**Margin comments on the anharmonic oscillator at a cubic site**

**[1] At "the potential of a cubic site": what is assumed**

A light ion of mass m moves in a static crystal. Its energy up to fourth order in the displacement r = (x, y, z) is

V = A r² + B xyz + C₁(x⁴ + y⁴ + z⁴) + C₂(x²y² + y²z² + z²x²), with A > 0.

The terms in B, C₁ and C₂ are treated as perturbations. Absorption starts from the ground state, and the dipole moment is linear, μ = Q r. The site group is Td or Oh, with x, y, z along the cube axes. The operations of Td permute the coordinates and reverse an even number of signs, so xyz is invariant. Oh also contains inversion, which reverses xyz, so B = 0 there.

The harmonic part gives ω = √(2A/m). Let s² = ħ/(2mω) and x = s(a₁ + a₁†), and likewise for y and z with a₂ and a₃. Write nᵢ = aᵢ†aᵢ and n = n₁ + n₂ + n₃. The states |n₁n₂n₃⟩ have energy (n + 3/2)ħω.

**[2] At "n = 2 splits into A1 + E + T2": the labels without a character table**

The operators aᵢ† transform like the coordinates, so |n₁n₂n₃⟩ transforms like x^n₁ y^n₂ z^n₃. In Td, T2 is the representation carried by (x, y, z). T1 is the same representation multiplied by the sign of the coordinate permutation.

For n = 2:
• x² + y² + z² is A1.
• The two remaining combinations of squares form E.
• Since xyz is invariant, yz transforms like x. Hence (yz, zx, xy) is T2.

For n = 3:
• xyz is A1.
• x³ and its partners form one T2. x(y² + z²) and its partners form another.
• x(y² − z²) changes sign under y ↔ z, while x does not. With its partners it forms T1.

The results are A1 + E + T2 and A1 + T1 + 2T2. In Oh the same functions give A1g + Eg + T2g and A2u + T2u + 2T1u.

**[3] At "both scale as 1/m": why two orders of perturbation theory belong together**

Since s² ∝ m^(−1/2) and ω ∝ m^(−1/2), the cubic term divided by ħω scales as s³/ω ∝ m^(−1/4). The quartic term scales as s⁴/ω ∝ m^(−1/2). The square of the first has the same order as the second, so the cubic term must be taken to second order when the quartic term is taken to first.

The cubic term changes n by an odd number, so it has no first-order element within a level. The three energies that occur are

γ₁ = C₁s⁴, γ₂ = C₂s⁴, β = B²s⁶/(ħω) = (1/4)B²s⁴/A.

The last form uses As² = ħω/4, which follows from the definitions of s and ω. With s⁴ = ħ²/(8Am), all three are proportional to 1/m at fixed potential.

**[4] At "the first-order shift": the quartic term inside one level**

Define S = n₁n₂ + n₂n₃ + n₃n₁ and K = Σ(i≠j) aᵢ†²aⱼ². For one coordinate, (a + a†)⁴ has the diagonal element 6nᵢ² + 6nᵢ + 3. It has no off-diagonal element that conserves n. Summation with Σnᵢ² = n² − 2S gives

γ₁(6n² + 6n + 9 − 12S).

For a pair, the part that conserves n is (2nᵢ + 1)(2nⱼ + 1) + aᵢ†²aⱼ² + aⱼ†²aᵢ². The three pairs give

γ₂(4S + 4n + 3 + K).

**[5] At "the second-order shift": the sum over intermediate states in closed form**

Write xyz = s³(W₃ + W₁ + W₋₁ + W₋₃), where Wₖ raises n by k:

W₃ = a₁†a₂†a₃†,
W₁ = a₁†a₂†a₃ + a₁†a₂a₃† + a₁a₂†a₃†,

and W₋ₖ = Wₖ†. An intermediate state reached by Wₖ has the energy denominator −kħω. The second-order operator within a level is therefore

−β{[W₋₁, W₁] + (1/3)[W₋₃, W₃]}.

The second commutator is (n₁+1)(n₂+1)(n₃+1) − n₁n₂n₃ = S + n + 1.

The diagonal part of the first is the sum of (nᵢ+1)(nⱼ+1)nₖ − nᵢnⱼ(nₖ+1) over the three choices of k, with i and j the other two axes. This equals S + n. In its off-diagonal part, a term such as a₂²a₃†² comes with the factor (n₁+1) − n₁ = 1, so these terms add up to K. The cubic shift operator is

−β[4(S + n)/3 + 1/3 + K].

**[6] At "the levels": evaluating S and K**

The ground state has S = K = 0 and energy (3/2)ħω + 9γ₁ + 3γ₂ − β/3. Transition energies are measured from it.

n = 1: S = K = 0, so
E(T2) = ħω + 12γ₁ + 4γ₂ − (4/3)β.

n = 2: |011⟩ has S = 1 and K = 0. Among |200⟩, |020⟩, |002⟩, S = 0 and K has off-diagonal elements 2. Its eigenvalue is 4 for the symmetric sum (A1) and −2 for E. Thus
E(T2) = 2ħω + 24γ₁ + 12γ₂ − 4β,
E(E) = 2ħω + 36γ₁ + 6γ₂ − (2/3)β,
E(A1) = 2ħω + 36γ₁ + 12γ₂ − (20/3)β.

n = 3: |111⟩ has S = 3 and K = 0. The T1 state (|120⟩ − |102⟩)/√2 has S = 2 and K = −2. Thus
E(A1) = 3ħω + 36γ₁ + 24γ₂ − 8β,
E(T1) = 3ħω + 48γ₁ + 18γ₂ − (14/3)β.

The two T2 states that transform like x are mixtures of |300⟩ and |+⟩ = (|120⟩ + |102⟩)/√2. Their diagonal shifts are 72γ₁ + 12γ₂ − 4β and 48γ₁ + 22γ₂ − (26/3)β. The element of K between them is 2√6, so the coupling is 2√6(γ₂ − β). Diagonalisation gives
E±(T2) = 3ħω + 60γ₁ + 17γ₂ − (19/3)β ± √[(12γ₁ − 5γ₂ + (7/3)β)² + 24(γ₂ − β)²].

One consequence concerns the T2 levels at n = 1 and n = 2. Their difference E₂(T2) − 2E₁(T2) = 4γ₂ − (4/3)β does not contain C₁. It is positive when 12AC₂ > B², a condition that does not contain the mass.

**[7] At "selection rules": what symmetry decides**

The ground state is A1 in Td and A1g in Oh. The dipole is T2 in Td and T1u in Oh. A transition from the ground state therefore requires a final state of the dipole's own symmetry.

In Td this permits T2 at n = 2 and both T2 levels at n = 3, and forbids A1, E and T1. In Oh all n = 2 states are even and therefore forbidden. Of the n = 3 states, the two T1u levels are permitted. Symmetry permits these lines; the potential sets their strength.

**[8] At "strength proportional to B²": the missing matrix element**

From [H, x] = −iħpₓ/m and [H, pₓ] = iħ ∂V/∂x it follows that [H, [H, x]] = (ħ²/m) ∂V/∂x. Take the element between the ground state 0 and an eigenstate f, and move the harmonic force 2Ax to the left:

[(E_f − E₀)² − (ħω)²]⟨f|x|0⟩ = (ħ²/m)⟨f|Byz + 4C₁x³ + 2C₂x(y² + z²)|0⟩.

For the T2 state |011⟩ the bracket on the left is 3(ħω)² to leading order. On the right, ⟨011|yz|000⟩ = s², and the quartic forces have no element between these harmonic states because they change n by an odd number. Hence

⟨f|x|0⟩ = Bs²/(3mω²) = (1/6)Bs²/A.

The fundamental has ⟨100|x|000⟩ = s. Integrated absorption is taken proportional to (E_f − E₀)|⟨f|μ|0⟩|², so the second harmonic relative to the fundamental is

R₂ = 2[(1/6)Bs/A]² = B²s²/(18A²).

This is proportional to B² and to m^(−1/2). The linear dipole is essential here. An added term Q₂yz in μₓ would change the amplitude to (1/6)QBs²/A + Q₂s², whose square is not proportional to B².

**[9] At "third harmonics in Oh": where their strength comes from**

With B = 0 and n = 3 the left bracket is 8(ħω)². The elements ⟨300|x³|000⟩ = s³√6 and ⟨+|x(y² + z²)|000⟩ = 2s³ give

⟨300|x|0⟩ = (√6/4)C₁s³/A, ⟨+|x|0⟩ = (1/4)C₂s³/A.

The two T1u eigenstates are orthogonal mixtures of |300⟩ and |+⟩, so their summed squares are unchanged by the mixing. Their total strength relative to the fundamental is

R₃ = 3s⁴(6C₁² + C₂²)/(16A²).

**[10] At "an example": H⁻ on a fluoride site of BaF₂**

In the fluorite structure an anion site has four nearest cations at the corners of a regular tetrahedron, at distance d = √3 a/4. The model places H⁻ at the centre of this site and keeps its Td symmetry. The compiled lattice constant a = 6.2001 Å (Interscience, 1963; temperature not stated) gives d = 2.68 Å.

The potential is a model with assumed parameters: A = 1.2 eV/Å², B = 9 A/d, C₁ = 2 A/d² and C₂ = 12 A/d². The sign of B does not matter, because B enters the energies and R₂ as B². These choices give B = 4.02 eV/Å³, C₁ = 0.333 eV/Å⁴ and C₂ = 2.00 eV/Å⁴.

For m = 1.008 amu, ħω = 99.8 meV and s = 0.144 Å. The three anharmonic energies are γ₁ = 0.144 meV, γ₂ = 0.863 meV and β = 1.46 meV. D⁻, with m = 2.014 amu in the same potential, has ħω = 70.6 meV. The transition energies from the ground state, in meV, are:

n = 1, T2 (allowed): H⁻ 103.0; D⁻ 72.2
n = 2, T2 (allowed): H⁻ 207.5; D⁻ 145.2
n = 2, E (forbidden): H⁻ 208.9; D⁻ 145.9
n = 2, A1 (forbidden): H⁻ 205.4; D⁻ 144.1
n = 3, lower T2 (allowed): H⁻ 310.4; D⁻ 217.3
n = 3, upper T2 (allowed): H⁻ 316.4; D⁻ 220.3

The model satisfies 12AC₂ > B², so the T2 second harmonic lies above twice the fundamental, by 1.51 meV for H⁻ and 0.756 meV for D⁻. The ratio of these two offsets is the inverse mass ratio, as the 1/m law requires. The relative strength R₂ is 1.30 % for H⁻ and 0.918 % for D⁻. With B = 0 it would vanish.

The sign condition 12AC₂ > B² from comment [6] is illustrated by plotting the offset E₂(T2) − 2E₁(T2) against B for both isotopes, with A = 1.2 eV/Å², C₁ = 2 A/d² and C₂ = 12 A/d² held fixed. The two curves cross zero at the same value, B = 12.0 A/d: the mass changes the size of the offset but not its sign.

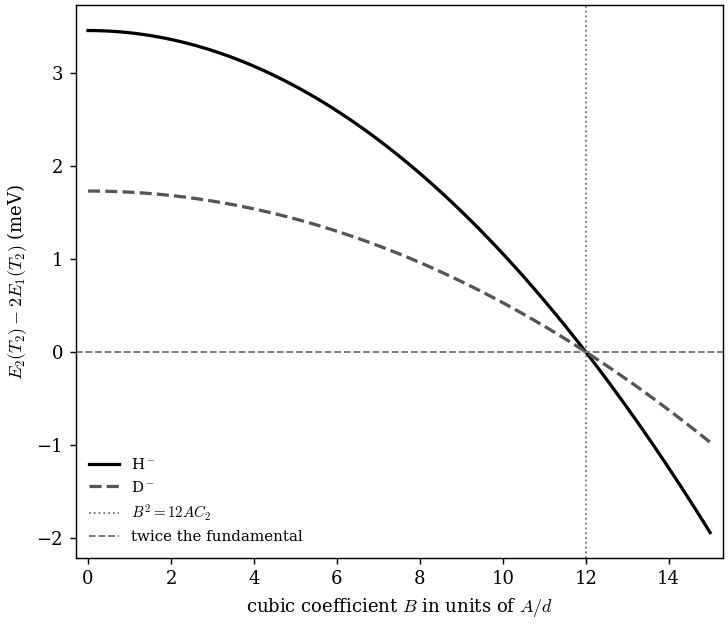

